# How well mixed must a dopant glass be?

**Student:** The depletion law takes the glass to be uniform while dopant leaves through one face. A uniform concentration drives no diffusive flux. How can both be true?

**Lecturer:** They hold together in the limit of infinite glass diffusivity, where a vanishing gradient carries a finite flux. To see where that limit enters, fix the other premises. The glass fills $-L<x<0$, and its concentration $C_g$, in atoms per volume, starts at the uniform value $C_0$. Its thickness is fixed, and no dopant crosses its outer face. The silicon fills $x>0$, starts undoped and has a constant diffusivity $D$. At the interface its concentration obeys $C(0,t)=kC_g(0,t)$ with constant $k$. The dose $Q(t)$ is the number of dopant atoms per area in the silicon.

Let an overbar denote the Laplace transform in time, with variable $s$. The solution of $\partial_tC=D\,\partial_x^2C$ that decays at depth is $\bar C=k\bar C_g(0)\,e^{-x\sqrt{s/D}}$. Its integral over the silicon is

$$\bar Q=k\sqrt{D/s}\;\bar C_g(0). \tag{1}$$

With $\langle C_g\rangle$ the mean over the glass, conservation of dopant gives

$$Q=L\,\bigl(C_0-\langle C_g\rangle\bigr). \tag{2}$$

**Student:** Neither equation assumes mixing. But the first contains the interface value and the second the mean, so they are not closed.

**Lecturer:** That is where the assumption enters: we set the two equal. Write $F=Q/(LC_0)$ for the delivered fraction and $b=k\sqrt D/L$. The well-mixed fraction $F_0$ then has the transform

$$\bar F_0=\frac{b}{s(\sqrt s+b)}=\frac1s-\frac{1}{\sqrt s\,(\sqrt s+b)}.$$

The last fraction is the transform of $E(b\sqrt t)$, where $E(u)=e^{u^2}\operatorname{erfc}u$. Hence

$$Q_0=LC_0F_0=LC_0\,[1-E(u)],\qquad u=\frac{k\sqrt{Dt}}{L}. \tag{3}$$

**Student:** Then give the glass a finite, constant diffusivity $D_g$ and keep everything else. What replaces the equality?

**Lecturer:** Define the mixing time $t_g=L^2/D_g$ and $z=\sqrt{s\,t_g}$. The transformed diffusion equation in the glass is $s\bar C_g-C_0=D_g\,\partial_x^2\bar C_g$. Its solution with zero slope at $x=-L$ is

$$\bar C_g=\frac{C_0}{s}+A\cosh\!\left[z\left(1+\frac xL\right)\right].$$

The mean of the hyperbolic cosine is $\sinh z/z$, so (2) fixes $A=-\bar Qz/(L\sinh z)$. The interface value becomes $\bar C_g(0)=C_0/s-(\bar Q/L)\,z\coth z$, and (1) gives

$$\bar F=\frac{b}{s\,(\sqrt s+b\,z\coth z)}. \tag{4}$$

Perfect mixing amounts to replacing $z\coth z$ by 1.

**Student:** To expand that I need a small number, and $z$ contains a transform variable.

**Lecturer:** Use

$$\eta=\frac{t_g}{t}=\frac{L^2}{D_gt}.$$

The inversion integral can be written in the variable $st$, and $z^2=\eta\,st$. An expansion in $z^2$ is therefore an expansion in $\eta$ at fixed $u$, which we invert term by term for $\eta\ll1$. With $z\coth z=1+z^2/3+\dots$,

$$\bar F=\bar F_0-\frac{t_g}{3}\,\frac{b^2}{(\sqrt s+b)^2}+\dots$$

The transform pair used for (3) shows that $1/(\sqrt s+b)$ is the transform of $1/\sqrt{\pi t}-bE(b\sqrt t)$. Apply $-\partial/\partial b$ to both and use $E'=2uE-2/\sqrt\pi$. Then $1/(\sqrt s+b)^2$ is the transform of

$$g(u)=(1+2u^2)\,E(u)-\frac{2u}{\sqrt\pi}.$$

Since $b^2t_g=\eta u^2$, the law with its first correction is

$$Q\simeq LC_0\left[1-E(u)-\frac{\eta}{3}\,u^2g(u)\right]. \tag{5}$$

**Student:** Your $g$ is a difference of two positive terms. I can't read the sign from that, and I don't see what the one third means.

**Lecturer:** For the sign, note that $g=E''/2$ and $E=(2/\sqrt\pi)\int_0^\infty e^{-y^2-2uy}\,dy$. So

$$g(u)=\frac{4}{\sqrt\pi}\int_0^\infty y^2e^{-y^2-2uy}\,dy>0,$$

and the correction lowers the dose.

For the one third, let $J=dQ/dt$. To leading order every layer of the glass loses concentration at the same rate $J/L$, so $D_g\,\partial_x^2C_g=-J/L$. The profile is a parabola,

$$C_g(x)=C_g(0)+\frac{J}{2D_gL}\left[L^2-(x+L)^2\right],$$

whose mean exceeds the interface value by $JL/(3D_g)$. The silicon equilibrates with the most depleted layer of the glass. Putting this offset into (1) and (2) reproduces (4) with $1+z^2/3$ in place of $z\coth z$.

**Student:** I still don't trust (5). The product $\eta u^2=k^2D/D_g$ is independent of time, and $g(0)=1$. As $t\to0$ you predict a negative dose.

**Lecturer:** In that limit $\eta$ diverges, against the premise of the expansion. We can cover those times, and check (5), by inverting (4) without expanding in $\eta$. Put

$$\kappa=k\sqrt{D/D_g}=u\sqrt\eta,\qquad r=\frac{1-\kappa}{1+\kappa},\qquad w=e^{-2z}.$$

Because $bz=\kappa\sqrt s$ and $\coth z=(1+w)/(1-w)$,

$$\bar F=\frac{b}{(1+\kappa)\,s^{3/2}}\,\frac{1-w}{1-rw}.$$

As $|rw|<1$, the last factor expands in a geometric series. Each $s^{-3/2}w^n$ is the transform of $2\sqrt t\,\operatorname{ierfc}(n\sqrt\eta)$, where $\operatorname{ierfc}y=e^{-y^2}/\sqrt\pi-y\operatorname{erfc}y$. Thus

$$F=\frac{2u}{1+\kappa}\sum_{n=0}^\infty r^n\left[\operatorname{ierfc}\bigl(n\sqrt\eta\bigr)-\operatorname{ierfc}\bigl((n+1)\sqrt\eta\bigr)\right]. \tag{6}$$

For $\eta\gg1$ the sum tends to $\operatorname{ierfc}0=1/\sqrt\pi$, leaving

$$Q\simeq\frac{2kC_0}{1+\kappa}\sqrt{\frac{Dt}{\pi}}. \tag{7}$$

This dose is positive and independent of $L$. Equation (3) starts as $2kC_0\sqrt{Dt/\pi}$, so as $t\to0$ it is too large by the factor $1+\kappa$.

**Student:** How large is the correction for 20 nm of phosphosilicate glass left on during a drive-in of 3600 s?

**Lecturer:** Take a model with the assumed values $C_0$ = 5 × 10²⁰ cm⁻³, $k$ = 0.2, $D$ = 1 × 10⁻¹⁴ cm²/s and $D_g$ = 1 × 10⁻¹⁴ cm²/s. The numbers that follow belong to this model.

The diffusion length $\sqrt{Dt}$ is 60 nm, so $u$ = 0.600. The well-mixed law delivers the fraction $F_0$ = 0.432, a dose of 4.32 × 10¹⁴ cm⁻². The mixing time is 400 s, giving $\eta$ = 0.111, and $g(u)$ = 0.300. Equation (5) then removes 3.99 × 10¹² cm⁻², or 0.924 % of the dose. The series (6) removes 0.931 %.

**Student:** That rests on the glass diffusivity you assumed. Suppose it is much smaller.

**Lecturer:** Here is the relative change $(Q-Q_0)/Q_0$ for four assumed values, with everything else fixed.

| $D_g$ (cm²/s) | $\eta$ | First order, (5) | Series, (6) |
|---|---|---|---|
| 1 × 10⁻¹³ | 0.0111 | −0.0924 % | −0.0925 % |
| 1 × 10⁻¹⁴ | 0.111 | −0.924 % | −0.931 % |
| 1 × 10⁻¹⁵ | 1.11 | −9.24 % | −9.64 % |
| 1 × 10⁻¹⁶ | 11.1 | −92.4 % | −47.8 % |

In the first three rows the first-order term is within a tenth of the change given by the series. In the last row it overstates the loss. There $\eta\gg1$, and (7) applies instead, with a dose of 2.26 × 10¹⁴ cm⁻².

**Student:** You also assumed a small $k$. A larger one makes the silicon draw dopant faster at first. Shouldn't the error keep growing with $k$?

**Lecturer:** Divide the correction in (5) by $Q_0$:

$$\frac{Q-Q_0}{Q_0}\simeq-\eta\,\varphi(u),\qquad \varphi(u)=\frac{u^2g(u)}{3\,[1-E(u)]}.$$

The coefficient $k$ enters through $u$ and is absent from $\eta$. For small $u$, $\varphi\simeq\sqrt\pi\,u/6$: the flux is weak and so is the gradient it needs. For large $u$ the integral for $g$ gives $g\simeq1/(\sqrt\pi\,u^3)$, so $\varphi\simeq1/(3\sqrt\pi\,u)$: the glass has nearly emptied with or without perfect mixing. Between these limits, numerical maximisation gives $\varphi_{\max}$ = 0.090 at $u$ = 0.98.

With an assumed $k$ = 2 and the original $D_g$, for example, $u$ rises to 6. The loss falls to 0.355 % at first order, or 0.389 % from the series.

The plot below shows the relative loss against $k$, with $L$, $t$, $D$ and $D_g$ at their original values, so that $\eta$ = 0.111 throughout. The first-order loss peaks at $\eta\,\varphi_{\max}$ = 1.0 % near $k$ = 0.33 and falls on both sides. The series follows it closely at small $k$ and lies somewhat above it at the peak and beyond.

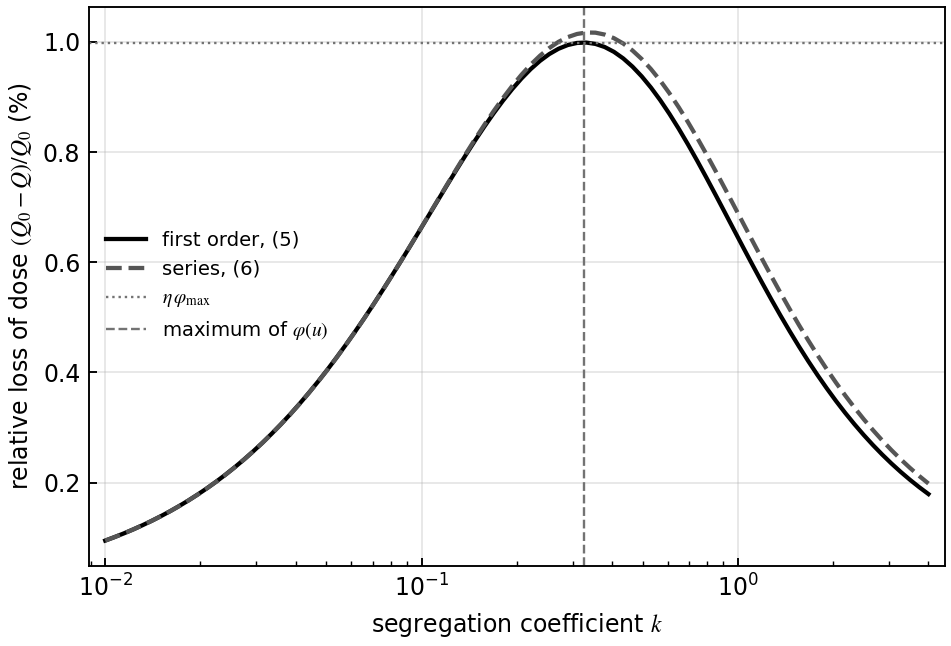

**Student:** So the condition for mixing compares the drive-in time with the mixing time, whatever $k$ is.

**Lecturer:** At first order, yes. Under the stated premises and for $\eta\ll1$, the first correction stays below a fraction $\delta$ of the dose for any $k$ and $D$, provided that

$$t>\frac{\varphi_{\max}}{\delta}\,\frac{L^2}{D_g}.$$